Sub-Poisson dark counts from one generation centre

A single defect lies in the depleted silicon of a model pixel at 280 K. Free-carrier densities at the defect are taken as zero, so it captures no free carriers. It has two charge states. When occupied, it emits its electron to the conduction band at rate eₙ. When empty, it emits a hole to the valence band at rate eₚ, which fills it again. Both rates are constant, and each waiting time is independent of the earlier ones. Every emitted electron is collected and counted, every hole is drained away, and there is no other source of dark charge.

Mean rate

Let P be the probability that the defect is occupied. Then

dP/dt = −eₙP + eₚ(1 − P).

With k = eₙ + eₚ, the stationary solution is P = eₚ/k. The mean dark count rate is therefore

r = eₙP = eₙeₚ/(eₙ + eₚ).

The exposure starts with the defect in this stationary state, so the mean count in a time t is ⟨N⟩ = rt.

Variance in closed form

An electron emission leaves the defect empty. Solving the rate equation from P = 0 gives the occupation a time τ later, and multiplying by eₙ gives the rate of a further count:

h(τ) = eₙ(eₚ/k)(1 − e^(−kτ)) = r(1 − e^(−kτ)).

This rate vanishes at τ = 0, because the defect must emit a hole before it can supply another electron. Summing over ordered pairs of counts gives

⟨N(N − 1)⟩ = 2r ∫₀ᵗ (t − τ) h(τ) dτ
= r²t² − 2r²[t/k − (1 − e^(−kt))/k²].

The Fano factor is defined as F(t) = Var N/⟨N⟩. Since Var N = ⟨N(N − 1)⟩ + ⟨N⟩ − ⟨N⟩²,

F(t) = 1 − (2r/k)[1 − (1 − e^(−kt))/(kt)].

As t → 0, F tends to 1. As t → ∞, it tends to

F∞ = 1 − 2eₙeₚ/k² = (eₙ² + eₚ²)/(eₙ + eₚ)².

Writing this as

F∞ = 1/2 + (eₙ − eₚ)²/[2(eₙ + eₚ)²]

shows that F∞ ≥ 1/2, with equality if and only if eₙ = eₚ. The fraction (1 − e^(−kt))/(kt) is the average of e^(−y) over 0 < y < kt. It is positive and falls as t grows, so F(t) decreases towards F∞ from above.

Numbers for the pixel

Let E* be the defect energy at which the two emission rates are equal, and let g be their common value there. Take eₙ ∝ exp[−(E_c − E_t)/(k_BT)] and eₚ ∝ exp[−(E_t − E_v)/(k_BT)], where T is the temperature, E_t is the defect level, and E_c and E_v are the band edges. With the prefactors and band edges fixed, a level at E_t = E* + δ has

eₙ = g e^x, eₚ = g e^(−x), x = δ/(k_BT),

and hence

r = g/(2 cosh x), F∞ = 1 − 1/(2 cosh² x).

The model uses an assumed g = 1 s⁻¹ and an exposure of 20 s. The nonzero offsets δ in the table are also assumed.

δ (meV) | eₙ (s⁻¹) | eₚ (s⁻¹) | r (s⁻¹) | F(t) | F∞
0 | 1 | 1 | 0.500 | 0.512 | 0.500
10 | 1.51 | 0.661 | 0.460 | 0.587 | 0.577
30 | 3.47 | 0.288 | 0.266 | 0.860 | 0.858
60 | 12.0 | 0.0832 | 0.0826 | 0.986 | 0.986

At fixed g, the level that gives the largest dark rate also gives the smallest F∞, since both extremes occur at x = 0. As |x| grows, one emission step becomes much slower than the other. The slow step then sets the timing, and F∞ approaches the Poisson value 1.

The plot below shows F(t) against the exposure time t for the four levels in the table, with T = 280 K and g = 1 s⁻¹ held fixed. Each curve starts near the Poisson value 1 and falls towards its own F∞. The fall is deepest for δ = 0, where F(t) approaches the lower bound 1/2, and is barely visible for δ = 60 meV.

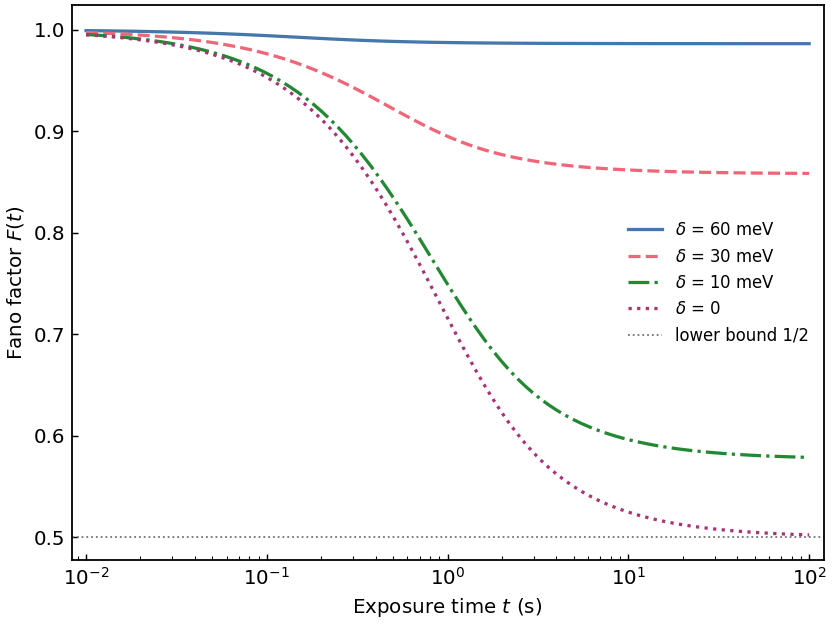

Effect of read noise

Let the readout add independent, zero-mean noise of standard deviation σ, expressed in electrons. The variance of the signal becomes F(t)rt + σ², while its mean remains rt. The signal variance is below the mean if and only if

σ² < [1 − F(t)]rt.

For δ = 10 meV, the mean count is 9.20 and the limit on σ is 1.95 electrons. An assumed deep-subelectron read noise of σ = 0.2 electrons meets this condition. The ratio of signal variance to mean is then 0.591, compared with 0.587 for the electron count alone.

Comparison with the general statement

The times between successive counts are independent and identically distributed, so the counts form a renewal process. For a renewal process whose intervals θ have a positive mean and finite variance, the long-time Fano factor is

F∞ = Var θ/⟨θ⟩².

Here θ is the sum of two independent exponential times, with means 1/eₚ and 1/eₙ. Their means and variances add:

F∞ = (1/eₙ² + 1/eₚ²)/(1/eₙ + 1/eₚ)² = (eₙ² + eₚ²)/(eₙ + eₚ)².

This agrees with the pair calculation. For a cycle of m independent exponential steps with mean times τ₁, …, τₘ and one count per cycle, the same theorem gives

F∞ = Στᵢ²/(Στᵢ)² ≥ 1/m

by the Cauchy–Schwarz inequality, with equality when all the mean times are equal. One step gives F∞ = 1. Two steps form the shortest such cycle with sub-Poisson counts, and the bound 1/2 is the case m = 2.